## Characters of a band representation

### Premises and conventions

A space-group operation $g=\{R|\mathbf v\}$ acts on points as $g\mathbf r=R\mathbf r+\mathbf v$ and on functions as $(g\psi)(\mathbf r)=\psi(g^{-1}\mathbf r)$. Spin is left out. $\mathbf T$ and $\mathbf t$ denote lattice vectors, $E$ is the identity, and the crystal has periodic boundary conditions, so that lattice sums are finite.

Let $\mathbf q_1$ be a site and $S$ its site group, the set of operations $s$ with $s\mathbf q_1=\mathbf q_1$. On this site sit $d$ orbitals $W_i$ that carry a representation $\rho$ of $S$:

$$sW_i=\sum_{j=1}^{d}W_j\,\rho_{ji}(s).$$

The space group generates from $\mathbf q_1$ an orbit of sites. Choose one representative $\mathbf q_\alpha$, $\alpha=1,\dots,n$, for each class of these sites modulo lattice vectors, and for each an operation $g_\alpha$ with $g_\alpha\mathbf q_1=\mathbf q_\alpha$. The orbitals on $\mathbf q_\alpha$ are $W_{i\alpha}=g_\alpha W_i$, and their Bloch sums are

$$\phi_{i\alpha\mathbf k}=\sum_{\mathbf T}e^{i\mathbf k\cdot\mathbf T}\{E|\mathbf T\}W_{i\alpha}.$$

The $nd$ Bloch sums at a given $\mathbf k$ are taken to be linearly independent. Two properties follow from the definition. First, $\{E|\mathbf t\}\phi_{i\alpha\mathbf k}=e^{-i\mathbf k\cdot\mathbf t}\phi_{i\alpha\mathbf k}$. Second, $\phi_{i\alpha,\mathbf k+\mathbf K}=\phi_{i\alpha\mathbf k}$ for a reciprocal lattice vector $\mathbf K$, because $e^{i\mathbf K\cdot\mathbf T}=1$.

The group $G_{\mathbf k}$ contains the operations $h=\{R|\mathbf v\}$ with $R\mathbf k=\mathbf k+\mathbf K$ for some $\mathbf K$.

### Action on the Bloch sums

**Step 1: where the site goes.** The point $h\mathbf q_\alpha$ belongs to the orbit, so there are a unique $\beta$ and a unique $\mathbf t_\alpha$ with

$$h\mathbf q_\alpha=\mathbf q_\beta+\mathbf t_\alpha .$$

Define $s=g_\beta^{-1}\{E|-\mathbf t_\alpha\}h\,g_\alpha$. It takes $\mathbf q_1$ to $\mathbf q_\alpha$, then to $\mathbf q_\beta+\mathbf t_\alpha$, to $\mathbf q_\beta$ and back to $\mathbf q_1$. Hence $s\in S$, and

$$h\,g_\alpha=\{E|\mathbf t_\alpha\}g_\beta\,s .$$

**Step 2: moving $h$ past a translation.** Since $R(\mathbf r+\mathbf T)+\mathbf v=(R\mathbf r+\mathbf v)+R\mathbf T$,

$$h\{E|\mathbf T\}=\{E|R\mathbf T\}h .$$

Thus $h\{E|\mathbf T\}h^{-1}=\{E|R\mathbf T\}$ is a space-group operation, and $R\mathbf T$ is again a lattice vector.

**Step 3: the sum.** Steps 1 and 2 give

$$h\phi_{i\alpha\mathbf k}=\sum_{\mathbf T}e^{i\mathbf k\cdot\mathbf T}\{E|R\mathbf T+\mathbf t_\alpha\}g_\beta\,sW_i
=\sum_j\rho_{ji}(s)\sum_{\mathbf T}e^{i\mathbf k\cdot\mathbf T}\{E|R\mathbf T+\mathbf t_\alpha\}W_{j\beta}.$$

Put $\mathbf T'=R\mathbf T+\mathbf t_\alpha$, which runs over the whole lattice with $\mathbf T$. Because $R$ is orthogonal, $\mathbf k\cdot R^{-1}(\mathbf T'-\mathbf t_\alpha)=(R\mathbf k)\cdot(\mathbf T'-\mathbf t_\alpha)$. Therefore

$$h\phi_{i\alpha\mathbf k}=e^{-i(R\mathbf k)\cdot\mathbf t_\alpha}\sum_j\rho_{ji}(s)\,\phi_{j\beta,R\mathbf k}.$$

For $h\in G_{\mathbf k}$ the vector $R\mathbf k$ can be replaced by $\mathbf k$ in both places.

**Step 4: the trace.** A diagonal element requires $\beta=\alpha$. The character is

$$\boxed{\;\chi_{\mathbf k}(h)=\sum_{\alpha:\;h\mathbf q_\alpha=\mathbf q_\alpha+\mathbf t_\alpha}e^{-i\mathbf k\cdot\mathbf t_\alpha}\;\chi_\rho\!\left(g_\alpha^{-1}\{E|-\mathbf t_\alpha\}h\,g_\alpha\right)\;}$$

The sum runs over the representatives that $h$ fixes modulo a lattice vector.

**Independence of the choices.** Replacing $g_\alpha$ by $g_\alpha s'$ with $s'\in S$ conjugates the argument of $\chi_\rho$ and leaves its value. Replacing $\mathbf q_\alpha$ by $\mathbf q_\alpha+\mathbf T_0$ and $g_\alpha$ by $\{E|\mathbf T_0\}g_\alpha$ changes $\mathbf t_\alpha$ by $R\mathbf T_0-\mathbf T_0$. The argument of $\chi_\rho$ stays the same, and the phase changes by $e^{-i(R^{-1}\mathbf k-\mathbf k)\cdot\mathbf T_0}=1$, since $R^{-1}\mathbf k-\mathbf k$ is a reciprocal lattice vector.

**Decomposition.** Let $\chi_\sigma$ be the character of an irreducible representation of $G_{\mathbf k}$ in which $\{E|\mathbf t\}$ is $e^{-i\mathbf k\cdot\mathbf t}$. Its multiplicity is the average of $\chi_\sigma^*(h)\chi_{\mathbf k}(h)$ over one $h$ for each $R$. The choice of $h$ is free, because a further translation multiplies both characters by the same phase. A Hamiltonian that commutes with the space group and maps the span of the orbitals into itself has levels at $\mathbf k$ that carry these irreducible representations.

### Bond-centre s orbitals in the diamond structure

Atoms sit at the origin and at $\boldsymbol\tau=\frac a4(1,1,1)$ of a face-centred cubic lattice. The bond centres are

$$\mathbf b_1=\tfrac a8(1,1,1),\quad \mathbf b_2=\tfrac a8(1,\bar1,\bar1),\quad \mathbf b_3=\tfrac a8(\bar1,1,\bar1),\quad \mathbf b_4=\tfrac a8(\bar1,\bar1,1).$$

The operations are $\{R|0\}$ for $R$ in $T_d$ and the products of these with $J=\{-1|\boldsymbol\tau\}$. An s orbital has $\chi_\rho=1$. The operation $J$ fixes $\mathbf b_1$ with $\mathbf t=0$ and fixes $\mathbf b_2,\mathbf b_3,\mathbf b_4$ with $\mathbf t=\frac a2(0,1,1),\frac a2(1,0,1),\frac a2(1,1,0)$.

**$\Gamma$.** All phases are 1, so $J$ is the identity and the representation is even. The classes $E,C_3,C_2,S_4,\sigma_d$ of $T_d$ fix 4, 1, 0, 0, 2 centres. These are the characters of $A_1+T_2$, whose even extensions are $\Gamma_1+\Gamma_{25'}$.

**$L$, $\mathbf k=\frac\pi a(1,1,1)$.** The operations that fix $\mathbf b_1$ form the point group $D_{3d}$. $J$ has phases $1,-1,-1,-1$. A threefold rotation fixes $\mathbf b_1$ alone. A mirror containing $[111]$ fixes $\mathbf b_1$ and one other centre with $\mathbf t=0$. The products with $J$ acquire its phases.

| | $E$ | $C_3$ | $\sigma_d$ | $J$ | $JC_3$ | $J\sigma_d$ |
|---|---|---|---|---|---|---|
| induced | 4 | 1 | 2 | −2 | 1 | 0 |
| $L_1$ ($A_{1g}$) | 1 | 1 | 1 | 1 | 1 | 1 |
| $L_{2'}$ ($A_{2u}$) | 1 | 1 | 1 | −1 | −1 | −1 |
| $L_{3'}$ ($E_u$) | 2 | −1 | 0 | −2 | 1 | 0 |

The last three rows add up to the first, so the content is $L_1+L_{2'}+L_{3'}$.

**$X$, $\mathbf k=\frac{2\pi}a(0,0,1)$.** Now $J$ has phases $1,-1,-1,1$. The operation $S_4:(x,y,z)\to(y,-x,-z)$ cycles $\mathbf b_1\to\mathbf b_2\to\mathbf b_4\to\mathbf b_3\to\mathbf b_1$. Its square, $C_{2z}$, exchanges $\mathbf b_1,\mathbf b_4$ and $\mathbf b_2,\mathbf b_3$. The mirror $\sigma:x\leftrightarrow y$ keeps $\mathbf b_1,\mathbf b_4$ and exchanges $\mathbf b_2,\mathbf b_3$. $S_4$, $\sigma$ and $J$ generate all rotational parts at $X$, and each commutes with $C_{2z}$. The four Bloch sums therefore split into two pairs with $C_{2z}=+1$ and $C_{2z}=-1$. In each pair $J$ has eigenvalues $1$ and $-1$ and anticommutes with the invertible $S_4$. A common eigenvector would need a zero eigenvalue of one of them, so each pair is irreducible.

On the pair $C_{2z}=+1$ the mirror $\sigma$ has trace 2; this representation is labelled $X_1$. On the pair $C_{2z}=-1$ the operation $(x,y,z)\to(y,x,-z)+\boldsymbol\tau$ has trace $-2$; this one is labelled $X_4$. The content is $X_1+X_4$.

### O 2p orbitals on the 3c site of cubic SrTiO₃

The space group is $Pm\bar3m$ with the origin at position 1a, to which the labels at $R$ refer. The operations can be taken as $\{R|0\}$ with $R$ in $O_h$. The 3c sites are

$$\mathbf q_x=\tfrac a2(0,1,1),\qquad \mathbf q_y=\tfrac a2(1,0,1),\qquad \mathbf q_z=\tfrac a2(1,1,0).$$

The site group of $\mathbf q_\alpha$ is $D_{4h}$ with its fourfold axis along $\alpha$. The axial orbital $p_\alpha$ belongs to $A_{2u}$, and the two transverse orbitals belong to $E_u$. An operation fixes $\mathbf q_\alpha$ modulo the lattice when $R$ maps the axis $\alpha$ to itself up to sign, and then

$$\chi_{A_{2u}}=R_{\alpha\alpha},\qquad \chi_{E_u}=\operatorname{tr}R-R_{\alpha\alpha}.$$

At $\Gamma$ and at the zone corner $R$, $\mathbf k=\frac\pi a(1,1,1)$, the full group $O_h$ belongs to $G_{\mathbf k}$. Inversion gives $\mathbf t_\alpha=-2\mathbf q_\alpha$, with two components $-a$, so its phase is 1 at both points. Since p orbitals are odd, inversion is minus the identity. All representations are therefore odd, and the rotation group $O$ suffices for the decomposition.

The fixed sites for one rotation of each class are as follows.

- $C_3$ about $[111]$ fixes none.
- $C_{2z}$ fixes $\mathbf q_x,\mathbf q_y,\mathbf q_z$ with $\mathbf t=(0,-a,0),(-a,0,0),(-a,-a,0)$. The phases at $R$ are $-1,-1,1$, and $R_{\alpha\alpha}=-1,-1,1$.
- $C_{4z}:(x,y,z)\to(-y,x,z)$ fixes $\mathbf q_z$ with $\mathbf t=(-a,0,0)$. The phase at $R$ is $-1$, and $R_{zz}=1$.
- $C_2':(x,y,z)\to(y,x,-z)$ fixes $\mathbf q_z$ with $\mathbf t=0$. The phase is 1, and $R_{zz}=-1$.

Insertion into the character formula gives the upper part of this table; the lower part is the character table of $O$.

| | $E$ | $8C_3$ | $3C_2$ | $6C_4$ | $6C_2'$ |
|---|---|---|---|---|---|
| axial, $\Gamma$ | 3 | 0 | −1 | 1 | −1 |
| transverse, $\Gamma$ | 6 | 0 | −2 | 0 | 0 |
| axial, $R$ | 3 | 0 | 3 | −1 | −1 |
| transverse, $R$ | 6 | 0 | −2 | 0 | 0 |
| $A_1$ | 1 | 1 | 1 | 1 | 1 |
| $A_2$ | 1 | 1 | 1 | −1 | −1 |
| $E$ | 2 | −1 | 2 | 0 | 0 |
| $T_1$ | 3 | 0 | −1 | 1 | −1 |
| $T_2$ | 3 | 0 | −1 | −1 | 1 |

With the odd parity restored,

$$\begin{aligned}
\Gamma:&\quad A_{2u}\to T_{1u}, & E_u&\to T_{1u}+T_{2u},\\
R:&\quad A_{2u}\to A_{2u}+E_u, & E_u&\to T_{1u}+T_{2u}.
\end{aligned}$$

The nine bands thus form $2T_{1u}+T_{2u}$ at $\Gamma$ and $A_{2u}+E_u+T_{1u}+T_{2u}$ at $R$.

### Numerical illustration

The compiled lattice constant of cubic SrTiO₃ at room temperature is $a=$ 3.905 Å (Zhang, 2017). The zone corner $R$ then lies at $|\mathbf k|=\sqrt3\,\pi/a=$ 1.39 Å⁻¹, and neighbouring 3c sites are $a/\sqrt2=$ 2.76 Å apart.

The model has orthonormal p orbitals and hopping between these neighbours alone. Along a bond of unit vector $\mathbf n$, the matrix element between $p_i$ and $p_j$ is $V_\pi\delta_{ij}+(V_\sigma-V_\pi)n_in_j$, with assumed values $V_\sigma=$ 0.6 eV and $V_\pi=$ −0.1 eV. The transverse orbitals have site energy zero, and the axial ones $-\Delta$ with an assumed $\Delta=$ 0.8 eV.

Sites of types $x$ and $y$ are joined by the four vectors $\boldsymbol\delta=\frac a2(\pm1,\pm1,0)$. With Bloch sums multiplied by $e^{i\mathbf k\cdot\mathbf q_\alpha}$, the matrix elements are sums over $\boldsymbol\delta$ weighted by $e^{i\mathbf k\cdot\boldsymbol\delta}$. These factors are all 1 at $\Gamma$ and all $-1$ at $R$, so the symmetry matrices are unchanged. The other pairs of site types follow by cyclic exchange.

**At $\Gamma$** the off-diagonal products $n_in_j$ cancel in the sum. Orbitals of equal direction $i$ couple by $u=2(V_\sigma+V_\pi)$ if $i$ lies in the plane of the bonds and by $w=4V_\pi$ if it is normal to it. For $p_x$ on the sites $x,y,z$ the matrix is

$$\begin{pmatrix}-\Delta&u&u\\u&0&w\\u&w&0\end{pmatrix}.$$

The difference of the two transverse orbitals has energy $-w$. Their normalised sum couples to the axial orbital by $\sqrt2\,u$, which gives

$$E_\pm=\frac{w-\Delta}2\pm\sqrt{\left(\frac{w+\Delta}2\right)^2+2u^2}.$$

Each level occurs for three directions. The axial orbitals form $T_{1u}$ and couple to $T_{1u}$ alone, so $E_\pm$ are the two $T_{1u}$ levels and $-w$ is $T_{2u}$.

$\Delta$ is varied in the plot of the three levels at $\Gamma$, with $V_\sigma=$ 0.6 eV and $V_\pi=$ −0.1 eV held fixed; negative values put the axial site energy above the transverse one. The two $T_{1u}$ levels repel each other and stay at least $2\sqrt2\,|u|=$ 2.83 eV apart. The $T_{2u}$ level does not couple to them and crosses the upper one at $\Delta=$ 2.10 eV.

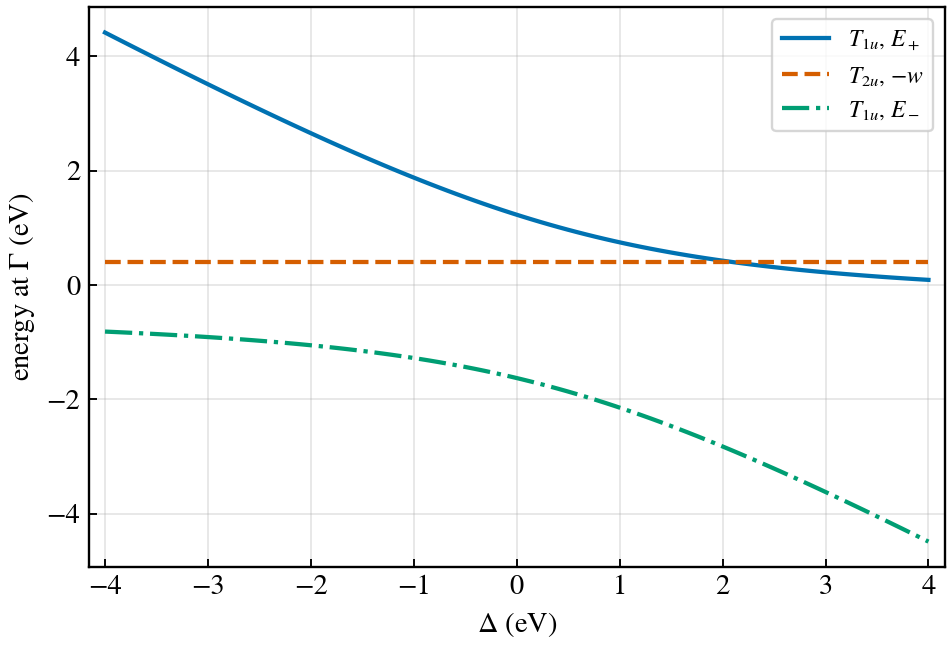

**At $R$** the phases are $-1$ for $\boldsymbol\delta=\pm\frac a2(1,1,0)$ and $1$ for $\pm\frac a2(1,-1,0)$. The diagonal elements cancel, and $v=-2(V_\sigma-V_\pi)$ remains between $p_x$ and $p_y$. It couples the axial orbitals of the two sites to each other, and $p_y$ on site $x$ to $p_x$ on site $y$.

The three axial orbitals, mutually coupled by $v$, have one level $-\Delta+2v$ and a double level $-\Delta-v$. These are $A_{2u}$ and $E_u$ by their dimensions. The transverse orbitals form three pairs with energies $\pm v$. Under $C_{4z}$ the transverse $p_y$ on site $x$ and $p_x$ on site $y$ are exchanged with sign $+1$, while the other two pairs are exchanged with each other. The trace is thus $1$ for the sums, at $+v$, and $-1$ for the differences, at $-v$. The former are $T_{1u}$, the latter $T_{2u}$.

| point | representation | degeneracy | energy (eV) |
|---|---|---|---|
| $\Gamma$ | $T_{1u}$ | 3 | −2.03 |
| $\Gamma$ | $T_{2u}$ | 3 | 0.400 |
| $\Gamma$ | $T_{1u}$ | 3 | 0.828 |
| $R$ | $A_{2u}$ | 1 | −3.60 |
| $R$ | $T_{1u}$ | 3 | −1.40 |
| $R$ | $E_u$ | 2 | 0.600 |
| $R$ | $T_{2u}$ | 3 | 1.40 |

The degeneracies 3, 3, 3 at $\Gamma$ and 1, 3, 2, 3 at $R$ are those of the induced representations. The energies belong to the model with its assumed parameters; in it the highest level of the two points is $T_{2u}$ at $R$.